# The ridge theorem for the pressure of a volatile oxide

Let an element M form a volatile oxide $\mathrm{M}_m\mathrm{O}_n$ above condensed phases $\mathrm{MO}_x$. At fixed temperature, the equilibrium pressure of this molecule depends on the oxygen pressure. The theorem locates its maximum and gives its height.

**Theorem.** Over a pure phase $\mathrm{MO}_x$,

$$\frac{d\ln p}{d\ln p_{\mathrm{O_2}}}=\frac{n-mx}{2},$$

where $p$ is the partial pressure of $\mathrm{M}_m\mathrm{O}_n$. Let $\mathrm{MO}_a$ and $\mathrm{MO}_b$ be stable phases that share a boundary on the oxygen-pressure axis, with $a<n/m<b$. Then $p$ has its single maximum at that boundary, and the maximum is

$$p^*=p^\circ K^{1/(b-a)},$$

where $K$ is the equilibrium constant of

$$(mb-n)\,\mathrm{MO}_a+(n-ma)\,\mathrm{MO}_b=(b-a)\,\mathrm{M}_m\mathrm{O}_n .$$

On a plot of $\ln p$ against $\ln p_{\mathrm{O_2}}$ the maximum is the tip of a roof. As the temperature varies, the tips trace a ridge.

## Premises and conventions

1. The temperature $T$ and the total pressure are fixed. The total pressure equals the standard pressure $p^\circ$, and an inert carrier gas supplies whatever the reactive gases do not.
2. The gas mixture is ideal, and the solids are in equilibrium with it.
3. Each condensed phase $i$ is pure and has a fixed composition $\mathrm{MO}_{x_i}$, with one M atom per formula unit. Its Gibbs energy per formula unit is $g_i$. Surface, interface and strain energies are left out.
4. Different phases in the list have different $x_i$. Where polymorphs share a composition, the list keeps the one with the lowest $g_i$.
5. Energies are counted per molecule or per formula unit, so the thermal energy is $kT$ with Boltzmann's constant $k$.

By premises 1 and 3, every $g_i$ is a constant along the oxygen-pressure axis. We use the logarithmic variable

$$u=\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.$$

The equilibrium $\mathrm{O_2}=2\,\mathrm{O}$ sets the chemical potential of an oxygen atom to half that of the molecule:

$$\mu_{\mathrm O}=\tfrac12\left(\mu^\circ_{\mathrm{O_2}}+kT\,u\right). \tag{1}$$

## Step 1: the slope over one phase

Suppose phase $i$ is in equilibrium with the gas. Building one formula unit from its atoms then costs no Gibbs energy, so $\mu_{\mathrm M}+x_i\mu_{\mathrm O}=g_i$, or

$$\mu_{\mathrm M}=g_i-x_i\mu_{\mathrm O}. \tag{2}$$

The volatile molecule is in equilibrium with the same atoms. Since the gas is ideal,

$$\mu^\circ_{\mathrm g}+kT\ln\frac{p}{p^\circ}=m\mu_{\mathrm M}+n\mu_{\mathrm O}, \tag{3}$$

where $\mu^\circ_{\mathrm g}$ is the standard chemical potential of $\mathrm{M}_m\mathrm{O}_n$. Inserting (2) into (3) gives

$$kT\ln\frac{p}{p^\circ}=m g_i+(n-mx_i)\,\mu_{\mathrm O}-\mu^\circ_{\mathrm g}. \tag{4}$$

The oxygen pressure enters the right-hand side through $\mu_{\mathrm O}$, and (1) gives $d\mu_{\mathrm O}/du=kT/2$. Therefore

$$\frac{d\ln p}{du}=\frac{n-mx_i}{2}. \tag{5}$$

This is the first part of the theorem. The sign has a direct reading:

- If the molecule holds more oxygen per M atom than the solid, evaporation consumes $\mathrm{O_2}$, and $p$ rises with $p_{\mathrm{O_2}}$.
- If it holds less, evaporation releases $\mathrm{O_2}$, and $p$ falls.
- If the two ratios agree, $p$ does not depend on $p_{\mathrm{O_2}}$.

## Step 2: the stable phase gives the lowest pressure

To find which phase is present, convert one formula unit of phase $j$ into phase $i$ and exchange the difference in oxygen with the gas:

$$\mathrm{MO}_{x_j}\rightarrow \mathrm{MO}_{x_i}+(x_j-x_i)\,\mathrm{O}.$$

The change in Gibbs energy is

$$g_i+(x_j-x_i)\mu_{\mathrm O}-g_j=(g_i-x_i\mu_{\mathrm O})-(g_j-x_j\mu_{\mathrm O}).$$

Phase $i$ is stable when this change is not positive for any $j$. The stable phase is thus the one with the smallest $g_i-x_i\mu_{\mathrm O}$, which by (2) is the smallest $\mu_{\mathrm M}$.

In (3), $p$ increases with $\mu_{\mathrm M}$ at given $\mu_{\mathrm O}$, because $m>0$. If $p_i(u)$ denotes the pressure (4) over phase $i$, the equilibrium pressure is

$$p(u)=\min_i\,p_i(u). \tag{6}$$

A metastable phase therefore gives a pressure at least as high as that over the stable phase at the same $T$ and $p_{\mathrm{O_2}}$.

## Step 3: the oxygen content rises along the axis

Let phase $i$ be stable at $\mu_{\mathrm O}$ and phase $j$ at a larger value $\mu_{\mathrm O}'$. The stability condition at each point reads

$$g_i-x_i\mu_{\mathrm O}\le g_j-x_j\mu_{\mathrm O},\qquad g_j-x_j\mu_{\mathrm O}'\le g_i-x_i\mu_{\mathrm O}'.$$

Adding the two inequalities cancels $g_i$ and $g_j$. The remaining terms rearrange to

$$(x_j-x_i)(\mu_{\mathrm O}'-\mu_{\mathrm O})\ge 0.$$

Since $\mu_{\mathrm O}'>\mu_{\mathrm O}$, it follows that $x_j\ge x_i$. The O/M ratio of the stable phase never decreases as the oxygen pressure rises, and the slope (5) therefore never increases.

## Step 4: the maximum lies at the bracketing boundary

At the boundary between $\mathrm{MO}_a$ and $\mathrm{MO}_b$ both phases satisfy (2) with the same $\mu_{\mathrm M}$. By (3) they give the same $p$, so $\ln p$ is continuous there while its slope jumps.

By Step 3, every phase stable below the boundary has $x\le a<n/m$. Its slope $(n-mx)/2$ is positive. Every phase stable above the boundary has $x\ge b>n/m$, and its slope is negative. A continuous function that rises all the way to a point and falls all the way after it has its single maximum at that point. This proves the location.

The proof needs $\mathrm{MO}_a$ and $\mathrm{MO}_b$ to be neighbours in the sequence of *stable* phases. A bracketing pair with another stable phase between them shares no equilibrium boundary on this axis.

## Step 5: the height of the maximum

At the boundary, $g_a-a\mu_{\mathrm O}=g_b-b\mu_{\mathrm O}$. Hence

$$\mu_{\mathrm O}^*=\frac{g_b-g_a}{b-a}. \tag{7}$$

Put this into (4) with $i=a$:

$$kT\ln\frac{p^*}{p^\circ}=m g_a+(n-ma)\frac{g_b-g_a}{b-a}-\mu^\circ_{\mathrm g}.$$

Over the common denominator $b-a$, the coefficient of $g_a$ is $m(b-a)-(n-ma)=mb-n$. The result is

$$kT\ln\frac{p^*}{p^\circ}=\frac{(mb-n)\,g_a+(n-ma)\,g_b}{b-a}-\mu^\circ_{\mathrm g}. \tag{8}$$

Now consider the reaction in the theorem. Its left side contains $(mb-n)+(n-ma)=m(b-a)$ atoms of M and $a(mb-n)+b(n-ma)=n(b-a)$ atoms of O. These are the atoms of $b-a$ molecules $\mathrm{M}_m\mathrm{O}_n$, so the reaction is balanced without $\mathrm{O_2}$. Both solid coefficients are positive because $a<n/m<b$. Its standard Gibbs energy is

$$\Delta G^\circ=(b-a)\mu^\circ_{\mathrm g}-(mb-n)g_a-(n-ma)g_b,$$

and (8) becomes

$$\ln\frac{p^*}{p^\circ}=-\frac{\Delta G^\circ}{(b-a)kT}=\frac{\ln K}{b-a}. \tag{9}$$

This completes the proof. For a monoxide molecule over the element and its dioxide, $m=n=1$, $a=0$ and $b=2$. The reaction is $\mathrm{M}+\mathrm{MO_2}=2\,\mathrm{MO}$, and $p^*=p^\circ K^{1/2}$. With M = Si this is the ridge of SiO over Si and SiO₂, provided these are the neighbouring stable phases.

## Consequences

**A two-phase stack sits on the ridge.** When $\mathrm{MO}_a$ and $\mathrm{MO}_b$ are both in equilibrium with the gas, (7) fixes the oxygen pressure at the boundary value. The pressure of the bracketed molecule is then the highest that equilibrium allows at this temperature.

**Oligomers share the boundary.** The molecule $(\mathrm{M}_m\mathrm{O}_n)_q$ has the same ratio $n/m$, so its maximum lies at the same oxygen pressure. Its slopes are $q$ times as steep, since (5) becomes $q(n-mx)/2$.

**A matching solid turns the tip into a plateau.** Suppose a further phase $\mathrm{MO}_c$ with $c=n/m$ is stable between $\mathrm{MO}_a$ and $\mathrm{MO}_b$. Over its field the slope is zero. Define its stabilisation per M atom against the mixture of its neighbours as

$$\delta=\frac{(b-c)g_a+(c-a)g_b}{b-a}-g_c>0.$$

Equation (4) gives the plateau $kT\ln(p_c/p^\circ)=mg_c-\mu^\circ_{\mathrm g}$. Subtracting (8), with $n=mc$, leaves

$$p_c=p^*\,e^{-m\delta/kT}. \tag{10}$$

The plateau is lower than the tip calculated without this phase. This agrees with (6), where adding a phase to the list can lower the minimum but cannot raise it.

## Illustration: GeO at the Ge/GeO₂ boundary

Take a model germanium–oxygen system whose condensed phases are Ge and GeO₂, at 900 K and with $p^\circ$ = 100000 Pa. Two standard Gibbs energies at this temperature are assumed parameters of the model:

- $\mathrm{Ge}+\mathrm{GeO_2}=2\,\mathrm{GeO(g)}$, with an assumed $\Delta G_1^\circ$ = 1.6 eV per reaction as written;
- $\mathrm{GeO_2}=\mathrm{Ge}+\mathrm{O_2(g)}$, with an assumed $\Delta G_2^\circ$ = 4.0 eV per reaction as written.

The pressures below belong to this model.

**Boundary.** The second reaction contains both solids and $\mathrm{O_2}$, so the oxygen pressure at the boundary is

$$p_{\mathrm{O_2}}^*=p^\circ e^{-\Delta G_2^\circ/kT}.$$

With $kT$ = 77.6 meV this gives $p_{\mathrm{O_2}}^*$ = 3.99 × 10⁻¹⁸ Pa.

**Tip.** For GeO, $n/m=1$ lies between $a=0$ and $b=2$. Equation (9) gives

$$p^*=p^\circ K^{1/2}=p^\circ e^{-\Delta G_1^\circ/2kT},$$

which is 3.31 Pa.

**Flanks.** Half the difference and half the sum of the two reactions give the evaporation reaction over each solid:

| Reaction | Standard Gibbs energy | Value (eV) | Slope $d\ln p/d\ln p_{\mathrm{O_2}}$ |
|---|---|---|---|
| $\mathrm{Ge}+\tfrac12\mathrm{O_2}=\mathrm{GeO}$ | $(\Delta G_1^\circ-\Delta G_2^\circ)/2$ | −1.20 | $+1/2$ |
| $\mathrm{GeO_2}=\mathrm{GeO}+\tfrac12\mathrm{O_2}$ | $(\Delta G_1^\circ+\Delta G_2^\circ)/2$ | 2.80 | $-1/2$ |

Their mass-action laws give the GeO pressure on either side. The table takes oxygen pressures a factor of 100 below and above the boundary:

| Stable solid | $p_{\mathrm{O_2}}$ (Pa) | $p_{\mathrm{GeO}}$ (Pa) |
|---|---|---|
| Ge | 3.99 × 10⁻²⁰ | 0.331 |
| Ge and GeO₂ | 3.99 × 10⁻¹⁸ | 3.31 |
| GeO₂ | 3.99 × 10⁻¹⁶ | 0.331 |

Both flanks lie below the tip by the same factor, 10, which is the square root of the change in oxygen pressure. In this model, a Ge/GeO₂ stack in equilibrium at 900 K therefore carries a GeO pressure of 3.31 Pa, and moving the oxygen pressure off the boundary in either direction lowers it.

The GeO pressure over the stable solid rises to a tip at the Ge/GeO₂ boundary and falls beyond it. Both curves show $p_{\mathrm{GeO}}$ against $p_{\mathrm{O_2}}$ in this model at 900 K, with $\Delta G_1^\circ$ = 1.6 eV and $\Delta G_2^\circ$ = 4.0 eV per reaction. Away from the boundary the metastable solid gives the higher pressure, in agreement with (6).

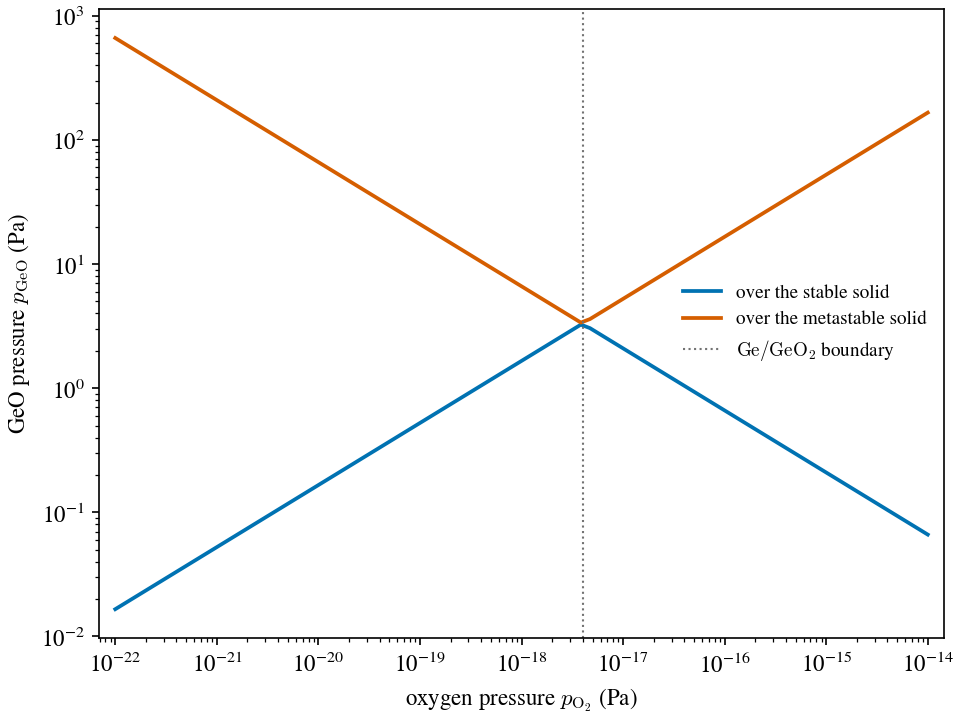

